1. At “∂E/∂ ln M_A = −⟨T_A⟩”: which kinetic energy, in which state

Take electrons of mass m_e and point nuclei of masses M_A, with nonrelativistic kinetic energies and Coulomb forces, and without spin or radiation terms. The mass M_A enters the Hamiltonian H through the single term T_A = P_A²/(2M_A), so M_A ∂H/∂M_A = −T_A. Set the total momentum to zero. The wavefunctions are then the translation-invariant ones, a space that does not depend on the masses, and the Hellmann–Feynman theorem applies in it. For a discrete level that the change of mass does not split,

∂E/∂ ln M_A = −⟨T_A⟩.   (1)

Here ⟨T_A⟩ is the kinetic energy of nucleus A in the rest frame of the molecule. It is positive, so the level falls when the nucleus is made heavier.

2. At “ν is proportional to R∞”: what is held fixed

Measure lengths in Bohr radii a₀ and energies in hartrees, E_h = 2hcR∞, where R∞ is the Rydberg constant. The parameters left in H are the nuclear charge numbers and the ratios M_A/m_e. A frequency ν = (E′ − E″)/h, with ′ for the upper level and ″ for the lower, is therefore cR∞ times a function of the mass ratios.

In a diatomic molecule, scale both nuclear masses by a common factor. The nuclear reduced mass μ = M₁M₂/(M₁ + M₂) scales by the same factor. With T = T₁ + T₂, equation (1) gives the sensitivity coefficient

K ≡ ∂ ln(ν/cR∞)/∂ ln(μ/m_e) = −(⟨T⟩′ − ⟨T⟩″)/(hν).   (2)

Thus −K is the gain in nuclear kinetic energy divided by the energy of the line. If m_e is varied instead, at fixed nuclear masses, charges and ħ, then R∞ ∝ m_e changes too, and ∂ ln ν/∂ ln m_e = 1 − K.

3. At “Born–Oppenheimer”: where the mass is left

From here on the nuclei move on one clamped-nucleus curve V(R), with no electronic angular momentum and no adiabatic or nonadiabatic terms. The curve contains no nuclear mass. With vibrational and rotational quantum numbers v and J, write w = v + 1/2 and X = J(J + 1). The radial equation is

−(ħ²/2μ) u″ + [ħ²X/(2μR²) + V(R)] u = Eu,   (3)

where u″ means d²u/dR². Both terms containing 1/μ belong to T, the centrifugal one included. Since ∂ ln μ/∂ ln M_A = μ/M_A, nucleus A carries the fraction μ/M_A of the sensitivity. In H₂ each proton carries K/2.

4. At “Y_kl ∝ μ^−(k/2+l)”: the premise behind the power law

The Dunham coefficients, taken here as energies, are defined by E = Σ Y_kl w^k X^l. Let V be analytic near a minimum of positive curvature, and replace (3) by the first-order semiclassical condition between the turning points. Divided by √μ, that condition reads

∫ √(2[E − V(R) − (ħ²/2R²)(X/μ)]) dR = πħ w/√μ.   (4)

The resulting E is a function of the two combinations w/√μ and X/μ. Its Taylor coefficient of w^k X^l is therefore proportional to μ^−(k/2+l). The power law is a consequence of (4), and comment 8 shows by how much it differs from the solution of (3) in a model.

A line is a sum of Dunham terms. Let f_kl = Y_kl Δ(w^k X^l)/(hν) be the share of one term, where Δ means upper minus lower, and let K_kl = ∂ ln Y_kl/∂ ln μ. Differentiating the sum gives

K = Σ f_kl K_kl,   Σ f_kl = 1.   (5)

The values −1 and −1/2 result when Y₀₁ or Y₁₀ has the whole share. The S(0) line is v = 0, J = 0 → 2, so hν_S = 6Y₀₁ + 3Y₁₁ + …. The Q(0) line is v = 0 → 1, J = 0, so hν_Q = Y₁₀ + 2Y₂₀ + …. With the power law, (5) becomes

K_S = −1 − Y₁₁/(4Y₀₁) + O(1/μ),
K_Q = −1/2 − Y₂₀/Y₁₀ + O(1/μ).   (6)

5. At “solve the radial equation”: a model with one coordinate, one length and one energy

Take the Kratzer curve

V(R) = D(1/x² − 2/x),   x = R/R_e,

with its minimum −D at R_e. The mass enters through one pure number,

γ² = 2μDR_e²/ħ² = 2(μ/m_e)(D/E_h)(R_e/a₀)².

The rotational constant is B = ħ²/(2μR_e²) = D/γ². The curvature 2D/R_e² gives the harmonic quantum ħω = 2D/γ. Because γ² ∝ μ, the derivative ∂/∂ ln μ equals (γ/2) ∂/∂γ.

With κ² = −γ²E/D, equation (3) becomes

−d²u/dx² + [(γ² + X)/x² − 2γ²/x] u = −κ²u.

This is the radial Coulomb equation with charge γ² and a noninteger angular momentum s − 1/2, fixed by s² − 1/4 = γ² + X. Its bound solutions are u = x^(s+1/2) exp(−κx) L(2κx), where L is the associated Laguerre polynomial of degree v and upper index 2s, and κ = γ²/N. The levels are

E = −Dγ²/N²,   N = v + 1/2 + s,   s = √(γ² + (J + 1/2)²).   (7)

For numbers take two protons, so that μ/m_e = 918.08, and the assumed parameters R_e = 1.4 a₀ and D = 0.36 E_h. All numbers below belong to this model of H₂, and energies are quoted divided by hc. The parameters give γ = 35.99, B = 60.98 cm⁻¹ and ħω = 4390 cm⁻¹.

6. At “by Hellmann–Feynman”: both sides computed separately

Differentiate (7), using ∂s/∂γ = γ/s:

−∂E/∂ ln μ = (Dγ²/N²)[1 − γ²/(Ns)].   (8)

Now find ⟨T⟩ without any mass derivative. For v = 0, which covers both levels of S(0), u² = x^(2s+1) exp(−2κx) and N = s + 1/2. Ratios of gamma integrals give

⟨1/x⟩ = κ/N = γ²/N²,   ⟨1/x²⟩ = κ²/(Ns) = γ⁴/(N³s).

Hence ⟨V⟩ = D[γ⁴/(N³s) − 2γ²/N²], and ⟨T⟩ = E − ⟨V⟩ is the right side of (8), as (1) requires.

The model has ⟨T⟩ = 1067.37 cm⁻¹ for J = 0 and 1407.81 cm⁻¹ for J = 2. The difference is 340.44 cm⁻¹. The centrifugal energy of the upper level, 6B⟨1/x²⟩ = 347.74 cm⁻¹, is larger than this difference: the radial kinetic energy changes by -7.30 cm⁻¹ when the molecule is set rotating. Both parts are needed in (2).

7. At “near −1 for a rotational line”: S(0) in closed form

Let s₀, s₂ and N₀, N₂ be the values of s and N for v = 0 and J = 0, 2. Since s₂² − s₀² = 6, we have N₂ − N₀ = 6/(s₀ + s₂), and (7) gives

hν_S = 6Dγ²(N₀ + N₂)/[(s₀ + s₂)N₀²N₂²].   (9)

Its logarithmic derivative is

K_S = 1 + (γ²/2)[(1/s₀ + 1/s₂)/(N₀ + N₂) − 1/(s₀s₂) − 2/(N₀s₀) − 2/(N₂s₂)].   (10)

The line lies at 349.34 cm⁻¹, so ν_S/(cR∞) = 0.003183, and (10) gives K_S = -0.9745. The kinetic energies of comment 6, put into (2), give the same value. The remaining fraction of the line energy, 1 + K_S = 0.0255, is the rise in ⟨V⟩.

Expansion in δ = 1/γ = 2B/(ħω) gives

hν_S = 6B[1 − (3/2)δ − 5δ² + O(δ³)],
K_S = −1 + (3/4)δ + (49/8)δ² + O(δ³).   (11)

The three terms shown for K_S add up to -0.9744. The value −1 is the limit of infinite nuclear mass, and the leading departure from it is of order (m_e/μ)^(1/2).

8. At “the Dunham expansion”: all coefficients of the model

Since s² = s₀² + X with s₀² = γ² + 1/4, equation (7) can be written

E = −(Dγ²/s₀²)[w/s₀ + √(1 + X/s₀²)]^(−2).

Expand first in w/s₀ and then in X/s₀², both times by the binomial series:

Y_kl = C_kl Dγ²/s₀^(k+2l+2),
C_kl = (−1)^(k+l+1) (k + 1) Γ(k/2 + l + 1)/[Γ(k/2 + 1) l!].   (12)

The sum of absolute values over l yields the factor (1 − X/s₀²)^(−k/2−1). The remaining sum over k then converges for w² + X < s₀², a condition that both levels of S(0) meet.

To display the mass dependence, write (12) as

Y_kl = C_kl D γ^−(k+2l) [1 + 1/(4γ²)]^−(k/2+l+1).

The power of γ is the general law μ^−(k/2+l). The bracket changes the exponent to

K_kl = −(k/2 + l) + (k/2 + l + 1)/(4γ² + 1).   (13)

The origin of the bracket can be identified. For the Kratzer curve, condition (4) integrates to π[γ²/κ − √(γ² + X)] = πw. This gives (7) with √(γ² + X) in place of s = √(γ² + X + 1/4). The semiclassical levels obey the pure power law, and the 1/4 that they lack produces the whole bracket.

Equation (12) also gives Y₁₁/Y₀₁ = −3/s₀ = −3δ + O(δ³). The general formula (6) thus returns the term (3/4)δ of (11).

9. At “one term dominates”: how the shares add up

For S(0) the term (k, l) contributes Y_kl 6^l/2^k, with l ≥ 1. Five of these terms are listed, with energies in cm⁻¹.

(k, l)    C_kl    contribution    share f_kl    exponent K_kl
(0, 1)    1    365.77    1.04703    -0.9996
(1, 1)    −3    -15.24    -0.04363    -1.4995
(0, 2)    −1    -1.69    -0.00485    -1.9994
(2, 1)    6    0.42    0.00121    -1.9994
(1, 2)    15/4    0.09    0.00025    -2.4993

Together they give 349.34 cm⁻¹ and, through (5), K = -0.9746.

The exponents after the first row are all below −1, yet K_S lies above −1. The reason is that (5) is an average with weights of both signs. It can be written K + 1 = Σ f_kl (K_kl + 1). The vibration–rotation term (1, 1) and the centrifugal distortion term (0, 2) have negative shares and negative K_kl + 1, so both raise K.

Using the pure powers with the same shares, summed over all terms, would give K_p = −Σ f_kl (k/2 + l). Averaging (13) with the shares shows that

K − K_p = (1 − K_p)/(4γ² + 1) = (1 − K)/(4γ²).   (14)

For S(0) this is 3.8 × 10⁻⁴, or 1.5 % of the departure of K_S from −1. Most of that departure therefore comes from the mixing of terms with different powers of μ.

10. At “near −1/2 for a vibrational line”: and an interval near neither value

For Q(0), N rises from N₀ to N₀ + 1 at fixed s₀. Equation (7) gives

hν_Q = Dγ²(2N₀ + 1)/[N₀²(N₀ + 1)²],
K_Q = 1 − (γ²/s₀)[1/N₀ + 1/(N₀ + 1) − 1/(2N₀ + 1)].   (15)

The expansion is K_Q = −1/2 + (3/2)δ − (13/8)δ² + O(δ³). Its linear term agrees with (6), because Y₂₀/Y₁₀ = −3/(2s₀). The model line lies at 4044.0 cm⁻¹ and has K_Q = -0.4595. In the ratio ν_Q/ν_S the factor cR∞ cancels, leaving a function of μ/m_e with logarithmic slope K_Q − K_S = 0.5150.

The plot below shows the departures K_S + 1 and K_Q + 1/2 against μ/m_e on logarithmic axes, with R_e = 1.4 a₀ and D = 0.36 E_h held fixed. Both are positive, and for heavy nuclei they approach the straight lines (3/4)δ and (3/2)δ, which fall as (m_e/μ)^(1/2). Toward lighter nuclei the δ² terms lift the S(0) curve above its line and bring the Q(0) curve slightly below its own; for two protons the departures are 0.0255 and 0.0405, respectively.

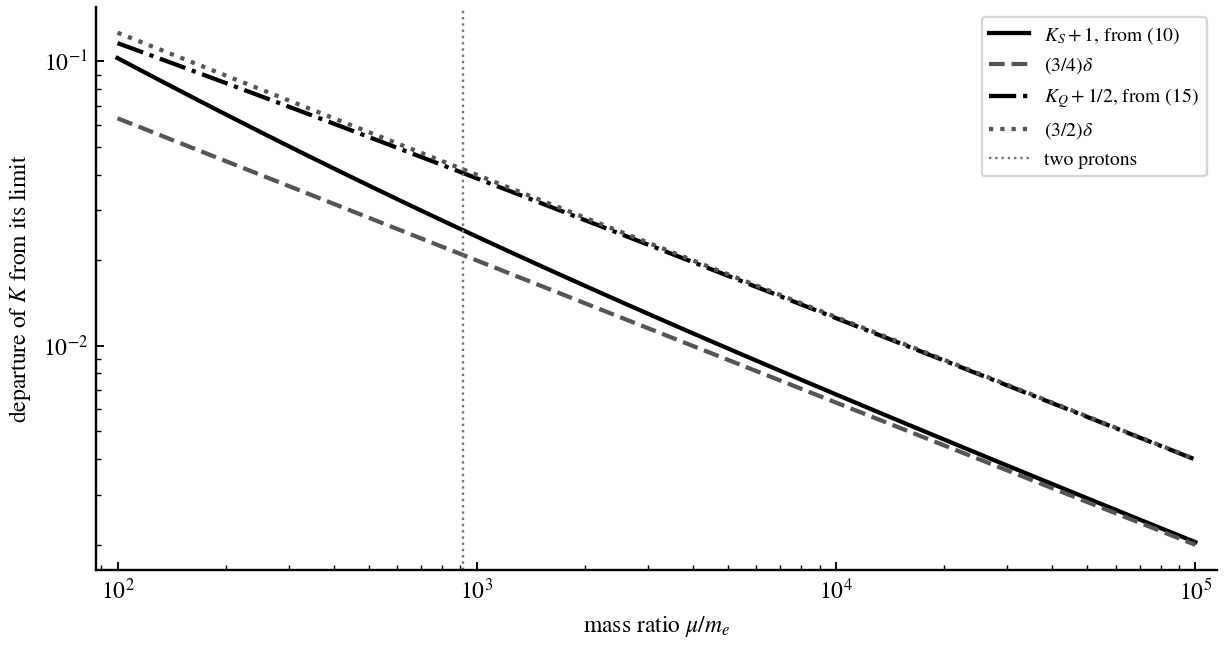

Equation (2) places no such value on an interval that trades rotation for vibration. In the model the level v = 1, J = 0 lies 52.3 cm⁻¹ above the level v = 0, J = 8. By (8) its kinetic energy is lower by 1843 cm⁻¹. The coefficient of this interval is K = 35.3, positive and far larger in size than 1: the total energies nearly cancel while the kinetic energies do not.

11. At “ν ∝ μ^K”: a slope, to be integrated for a finite change

K depends on μ through γ. For a finite change of mass from μ_a to μ_b, definition (2) gives

ln(ν_b/ν_a) = ∫ K d ln μ,

with the integral taken from μ_a to μ_b at fixed R∞ and m_e. Double both nuclear masses on the same curve, so that γ² doubles. Equation (10) then gives K_S = -0.9829, and (9) gives a frequency ratio of 0.5073. This ratio lies between the value 1/2 of the pure rotational power law and the value 2^K = 0.5089 obtained by holding K at its value for two protons.